# A resonant level coupled to a band

**Premises and conventions.** One orbital $|a\rangle$ of energy $\varepsilon_a$ is coupled to band states $|k\rangle$ of energies $\varepsilon_k$. These states are orthonormal, the electrons do not interact, and the temperature is zero. The Hamiltonian does not depend on spin, and for one spin direction it is

$$H=\varepsilon_a c_a^\dagger c_a+\sum_k\varepsilon_k c_k^\dagger c_k+\sum_k\left(V_k c_a^\dagger c_k+V_k^* c_k^\dagger c_a\right).$$

Its one-particle matrix $h$ has eigenstates $|n\rangle$ and eigenvalues $E_n$. The ground state fills all states below the chemical potential $\mu$, and no discrete level lies at $\mu$. We set $\hbar=1$, so that $\omega$ is an energy, and use the Fourier transform $G(\omega)=\int dt\,e^{i\omega t}G(t)$. Spectral weights and occupations are per spin.

## Problem 1. Green's functions and occupation

The time-ordered and retarded Green's functions of the orbital are

$$G^T_{aa}(t)=-i\langle T\,c_a(t)c_a^\dagger(0)\rangle,\qquad G^R_{aa}(t)=-i\theta(t)\langle\{c_a(t),c_a^\dagger(0)\}\rangle .$$

Relate both to the resolvent $\mathcal G(z)=(z-h)^{-1}$. Express $n_a=\langle c_a^\dagger c_a\rangle$ through the spectral function $A(\omega)=-\pi^{-1}\,\mathrm{Im}\,G^R_{aa}(\omega)$.

**Solution.** In the eigenbasis, $c_a(t)=\sum_n\langle a|n\rangle e^{-iE_nt}c_n$. Put $w_n=|\langle a|n\rangle|^2$. In $G^T_{aa}$ the empty states propagate for $t>0$ and the filled states for $t<0$, while in $G^R_{aa}$ all states propagate for $t>0$. The Fourier transforms are

$$G^T_{aa}(\omega)=\sum_n\frac{w_n}{\omega-E_n+i0\,\mathrm{sgn}(E_n-\mu)},\qquad G^R_{aa}(\omega)=\sum_n\frac{w_n}{\omega-E_n+i0}.$$

Hence $G^R_{aa}(\omega)=\mathcal G_{aa}(\omega+i0)$. The time-ordered function equals $G^R_{aa}$ for $\omega>\mu$ and its complex conjugate for $\omega<\mu$.

With $\mathcal P$ for the principal value, $1/(x+i0)=\mathcal P(1/x)-i\pi\delta(x)$, which gives $A(\omega)=\sum_n w_n\,\delta(\omega-E_n)$. Completeness of the $|n\rangle$ and the filling of the states below $\mu$ then yield

$$\int_{-\infty}^{\infty}A(\omega)\,d\omega=1,\qquad n_a=\int_{-\infty}^{\mu}A(\omega)\,d\omega. \tag{1}$$

## Problem 2. Eliminating the band

Find $G^R_{aa}$ and $G^T_{aa}$ in terms of the hybridisation function

$$\Delta(\omega)=\pi\sum_k|V_k|^2\,\delta(\omega-\varepsilon_k).$$

**Solution.** Column $a$ of the equation $(z-h)\mathcal G=1$ reads

$$(z-\varepsilon_a)\mathcal G_{aa}-\sum_kV_k\,\mathcal G_{ka}=1,\qquad (z-\varepsilon_k)\mathcal G_{ka}-V_k^*\,\mathcal G_{aa}=0 .$$

The second equation gives $\mathcal G_{ka}=V_k^*\mathcal G_{aa}/(z-\varepsilon_k)$. Inserting this in the first gives the Dyson form

$$\mathcal G_{aa}(z)=\frac1{z-\varepsilon_a-\Sigma(z)},\qquad \Sigma(z)=\sum_k\frac{|V_k|^2}{z-\varepsilon_k}=\frac1\pi\int\frac{\Delta(x)\,dx}{z-x}. \tag{2}$$

For a continuous band the self-energy just above the real axis is $\Sigma(\omega+i0)=\Lambda(\omega)-i\Delta(\omega)$, where $\Lambda$ is the Hilbert transform of $\Delta$. Therefore

$$\boxed{G^R_{aa}(\omega)=\frac1{\omega-\varepsilon_a-\Lambda(\omega)+i\Delta(\omega)},\qquad \Lambda(\omega)=\frac1\pi\,\mathcal P\!\int\frac{\Delta(x)\,dx}{\omega-x}} \tag{3}$$

Where $\Delta$ vanishes, $i\Delta$ stands for $i0$. By Problem 1, $G^T_{aa}$ follows from (3) on replacing $i\Delta(\omega)$ by $i\Delta(\omega)\,\mathrm{sgn}(\omega-\mu)$.

## Problem 3. Continuum and discrete poles

Let $\Delta$ be positive inside a single energy interval, the band, and zero outside it. Find $A$ in both regions. Determine the weight of a pole outside the band and the coupling energy of its state.

**Solution.** Inside the band the imaginary part of (3) gives

$$A(\omega)=\frac1\pi\,\frac{\Delta(\omega)}{[\omega-\varepsilon_a-\Lambda(\omega)]^2+\Delta(\omega)^2}. \tag{4}$$

Outside the band, $G^R_{aa}$ has a pole at each zero $\omega_p$ of

$$f(\omega)=\omega-\varepsilon_a-\Lambda(\omega).$$

In this region the integral for $\Lambda$ is nonsingular and can be differentiated under the integral sign:

$$\Lambda'(\omega)=-\frac1\pi\int\frac{\Delta(x)\,dx}{(\omega-x)^2}<0 .$$

Thus $f$ increases strictly and has at most one zero on each side of the band. Near a zero, $f=[1-\Lambda'(\omega_p)](\omega-\omega_p)$ to first order, so the pole adds $Z_p\,\delta(\omega-\omega_p)$ to $A$, with

$$\boxed{Z_p=\frac1{1-\Lambda'(\omega_p)}},\qquad 0<Z_p<1. \tag{5}$$

The function $\Lambda$ does not depend on $\varepsilon_a$. Differentiating $f(\omega_p)=0$ with respect to $\varepsilon_a$ therefore gives a second form of the weight,

$$Z_p=\frac{\partial\omega_p}{\partial\varepsilon_a}. \tag{6}$$

The eigenvector at $\omega_p$ has components $\psi_k=V_k^*\psi_a/(\omega_p-\varepsilon_k)$. Its normalisation reads $|\psi_a|^2[1-\Lambda'(\omega_p)]=1$, so $|\psi_a|^2=Z_p$. The expectation value of the coupling term of $h$ in this state is

$$2\,\mathrm{Re}\sum_k\psi_a^*V_k\psi_k=2Z_p\,\Lambda(\omega_p).$$

By (3), $\Lambda$ is negative below the band and positive above it. A pole below the band thus has negative coupling energy and is **bonding**, and a pole above the band is **antibonding**.

## Problem 4. A semi-elliptic band

Put the zero of energy at the centre of a band of half-width $W$, and take

$$\Delta(\omega)=g\sqrt{W^2-\omega^2}\quad\text{for }|\omega|<W,$$

with a dimensionless coupling $g>0$. Relate $g$ to $v^2=\sum_k|V_k|^2$, calculate $\Lambda$, and find the conditions for poles outside the band.

**Solution.** The definition of $\Delta$ gives $v^2=\pi^{-1}\int\Delta\,d\omega=gW^2/2$. With $\Delta_0=\Delta(0)$,

$$g=\frac{2v^2}{W^2}=\frac{\Delta_0}{W}. \tag{7}$$

Substitute $x=W\cos\phi$ in (2) and use the two identities

$$W^2\sin^2\phi=(W^2-z^2)+(z-W\cos\phi)(z+W\cos\phi),\qquad \int_0^\pi\frac{d\phi}{z-W\cos\phi}=\frac{\pi}{\sqrt{z^2-W^2}} .$$

The root has its cut along the band and behaves as $z$ at large $|z|$. The result is

$$\Sigma(z)=\frac g\pi\int_0^\pi\frac{W^2\sin^2\phi\,d\phi}{z-W\cos\phi}=g\left(z-\sqrt{z^2-W^2}\right).$$

Just above the cut the root equals $i\sqrt{W^2-\omega^2}$, which reproduces $\mathrm{Im}\,\Sigma=-\Delta$. The real part is

$$\Lambda(\omega)=\begin{cases}g\omega, & |\omega|\le W,\\ g\left[\omega-\mathrm{sgn}(\omega)\sqrt{\omega^2-W^2}\right], & |\omega|>W.\end{cases} \tag{8}$$

Outside the band $f$ increases and tends to $\pm\infty$ as $\omega\to\pm\infty$. An upper pole therefore exists precisely when $f(W)<0$, and a lower pole precisely when $f(-W)>0$. With $\Lambda(\pm W)=\pm gW$ these conditions become

$$\text{upper pole: }\ g>1-\frac{\varepsilon_a}{W},\qquad \text{lower pole: }\ g>1+\frac{\varepsilon_a}{W}. \tag{9}$$

There is no pole for $g<1-|\varepsilon_a|/W$, and there are two for $g>1+|\varepsilon_a|/W$.

## Problem 5. The wide-band limit

Let $W\to\infty$ at fixed $\Delta_0$, $\varepsilon_a$ and $\mu$. Find $A$, $n_a$ and $G^R_{aa}(t)$.

**Solution.** By (7), $g=\Delta_0/W\to0$, so both conditions (9) fail for large $W$. At fixed $\omega$ we have $\Delta(\omega)\to\Delta_0$ and $\Lambda(\omega)=\Delta_0\,\omega/W\to0$. Equation (4) becomes

$$\boxed{A(\omega)=\frac1\pi\,\frac{\Delta_0}{(\omega-\varepsilon_a)^2+\Delta_0^2}} \tag{10}$$

This is a Lorentzian centred at $\varepsilon_a$, with full width $2\Delta_0$ at half maximum.

The functions (4) and their limit (10) are non-negative and have unit integral, so Scheffé's lemma allows the limit to be taken inside the integral for $n_a$. With $u=(\omega-\varepsilon_a)/\Delta_0$,

$$n_a=\frac1\pi\int_{-\infty}^{(\mu-\varepsilon_a)/\Delta_0}\frac{du}{1+u^2},$$

and hence

$$\boxed{n_a=\frac12-\frac1\pi\arctan\frac{\varepsilon_a-\mu}{\Delta_0}} \tag{11}$$

The orbital is half filled at $\varepsilon_a=\mu$. Its occupation tends to 1 far below $\mu$ and to 0 far above it.

The function $G^R_{aa}(\omega)=1/(\omega-\varepsilon_a+i\Delta_0)$ has one pole, in the lower half-plane. Closing the contour of the inverse Fourier transform around it for $t>0$ gives

$$G^R_{aa}(t)=-i\theta(t)\,e^{-i\varepsilon_at-\Delta_0t}.$$

Thus $|G^R_{aa}(t)|^2$ decays with the lifetime $\tau=\hbar/(2\Delta_0)$, with $\hbar$ restored.

## Problem 6. Strong coupling to a narrow band

For $g>1+|\varepsilon_a|/W$, find both poles, their weights and the weight left in the band. Then let $W\to0$ at fixed $v$ and $\varepsilon_a$.

**Solution.** With (8), the condition $f(\omega)=0$ outside the band is

$$(g-1)\omega+\varepsilon_a=g\,\mathrm{sgn}(\omega)\sqrt{\omega^2-W^2}.$$

Squaring gives

$$(2g-1)\omega^2-2(g-1)\varepsilon_a\,\omega-\varepsilon_a^2-g^2W^2=0 .$$

By (9) there are two poles. Each satisfies this quadratic, so they are its two roots:

$$\omega_\pm=\frac{(g-1)\varepsilon_a\pm gS}{2g-1},\qquad S=\sqrt{\varepsilon_a^2+(2g-1)W^2}. \tag{12}$$

The bonding pole is $\omega_-<-W$ and the antibonding pole is $\omega_+>W$. Since $\partial S/\partial\varepsilon_a=\varepsilon_a/S$, equation (6) gives their weights,

$$Z_\pm=\frac{g-1\pm g\,\varepsilon_a/S}{2g-1}. \tag{13}$$

By the sum rule (1), the weight left in the band is

$$Z_{\rm band}=1-Z_+-Z_-=\frac1{2g-1}, \tag{14}$$

which is independent of $\varepsilon_a$ as long as both poles exist.

For $W\to0$ at fixed $v$, equation (7) gives $g\to\infty$ and $S\to\sqrt{\varepsilon_a^2+4v^2}$. Then $Z_{\rm band}\to0$ and

$$\omega_\pm\to\frac12\left(\varepsilon_a\pm\sqrt{\varepsilon_a^2+4v^2}\right),\qquad Z_\pm\to\frac12\left(1\pm\frac{\varepsilon_a}{\sqrt{\varepsilon_a^2+4v^2}}\right).$$

These are the eigenvalues and orbital weights of a two-level system, in which $|a\rangle$ is coupled with strength $v$ to one state of zero energy.

## Problem 7. A model of the Na 3s resonance on Al(111)

Represent the Na 3s orbital by $|a\rangle$ and the Al(111) substrate by the semi-elliptic band, with $\mu=0$ assumed to lie at the band centre. The assumed parameters are a level position $\varepsilon_a$ = 1.0 eV, a hybridisation $\Delta_0$ = 0.5 eV and a half-width $W$ = 10 eV. All results belong to this non-interacting model. The neutral adatom has one electron in the orbital, so its charge is defined as $q=e(1-2n_a)$, where $e$ is the elementary charge and both spins are counted.

(a) Find the width, lifetime, occupation and charge in the wide-band limit.

(b) Decide whether the finite band splits off a pole, and calculate the occupation for this band.

(c) Keep $v$, $\varepsilon_a$ and $\mu$, but narrow the band to an assumed $W$ = 1.0 eV. Find the spectrum and the occupation, and compare the three cases.

**Solution.** (a) The Lorentzian (10) is centred 1.0 eV above $\mu$. Its full width is $2\Delta_0$ = 1 eV, and the lifetime is $\tau$ = 0.658 fs. Equation (11) gives $n_a$ = 0.148. The 3s orbital thus holds 0.295 electrons in all, and $q/e$ = 0.705.

(b) Equation (7) gives $g$ = 0.05 and $v=\sqrt{\Delta_0W/2}$ = 1.58 eV. The coupling $g$ is below $1-|\varepsilon_a|/W$ = 0.90, so no pole splits off and the whole weight lies in the band. With $x=\omega/W$, equations (1), (4) and (8) give the occupied weight in the band,

$$n_{\rm band}=\frac g\pi\int_{-1}^{0}\frac{\sqrt{1-x^2}\,dx}{[(1-g)x-\varepsilon_a/W]^2+g^2(1-x^2)}. \tag{15}$$

Numerical integration yields $n_a=n_{\rm band}$ = 0.133, which is lower than the wide-band value by 0.014.

(c) Now $g=2v^2/W^2$ = 5.0 exceeds $1+|\varepsilon_a|/W$ = 2.0, so both poles exist. Equations (12) to (14) give:

- a bonding pole at $\omega_-$ = −1.31 eV, with weight $Z_-$ = 0.269;
- an antibonding pole at $\omega_+$ = 2.20 eV, with weight $Z_+$ = 0.620;
- a continuum with weight $Z_{\rm band}$ = 0.111.

The bonding pole lies below $\mu$ and is filled, and the antibonding pole is empty. Equation (15) gives $n_{\rm band}$ = 0.0650, so $n_a=Z_-+n_{\rm band}$ = 0.334.

| Case | Spectrum | $n_a$ per spin | $q/e$ |
|---|---|---|---|
| (a) wide-band limit | Lorentzian | 0.148 | 0.705 |
| (b) $W$ = 10 eV | continuum without poles | 0.133 | 0.733 |
| (c) $W$ = 1.0 eV | continuum and two poles | 0.334 | 0.332 |

In all three cases $n_a<1/2$, so the model adatom is positively charged. In (a) and (b) its 3s occupation is the tail of a resonance that lies above $\mu$. In (c) the filled bonding pole by itself carries more weight than that tail, and the positive charge is smaller.

Compared with the wide-band Lorentzian (a), the spectral function $A(\omega)$ of the band with $W$ = 10 eV (b) is only shifted slightly upward, at the same $\varepsilon_a$ = 1.0 eV and $\Delta_0$ = 0.5 eV. Narrowing the band to $W$ = 1.0 eV at fixed $v$ (c) replaces the resonance by a low continuum of weight 0.111. The remaining weight lies in the two poles, marked by vertical lines on either side of $\mu$: 0.269 in the filled one at $\omega_-$ and 0.620 in the empty one at $\omega_+$.

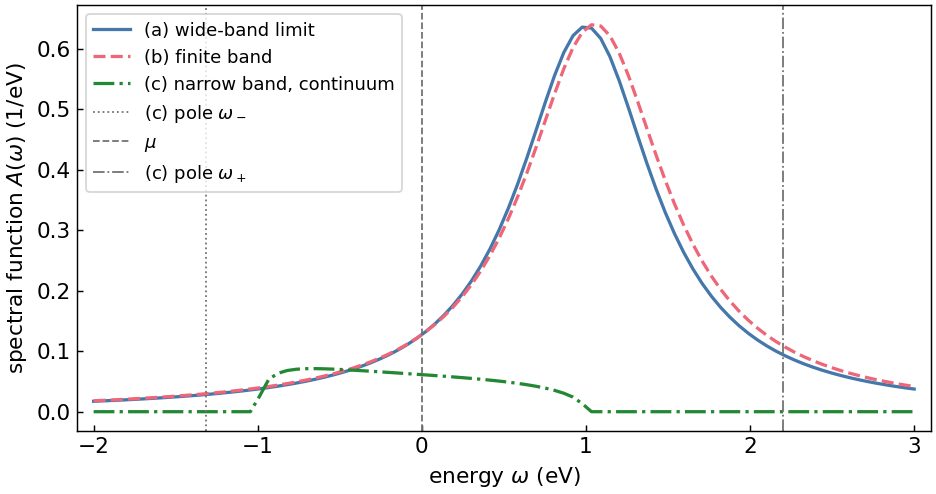

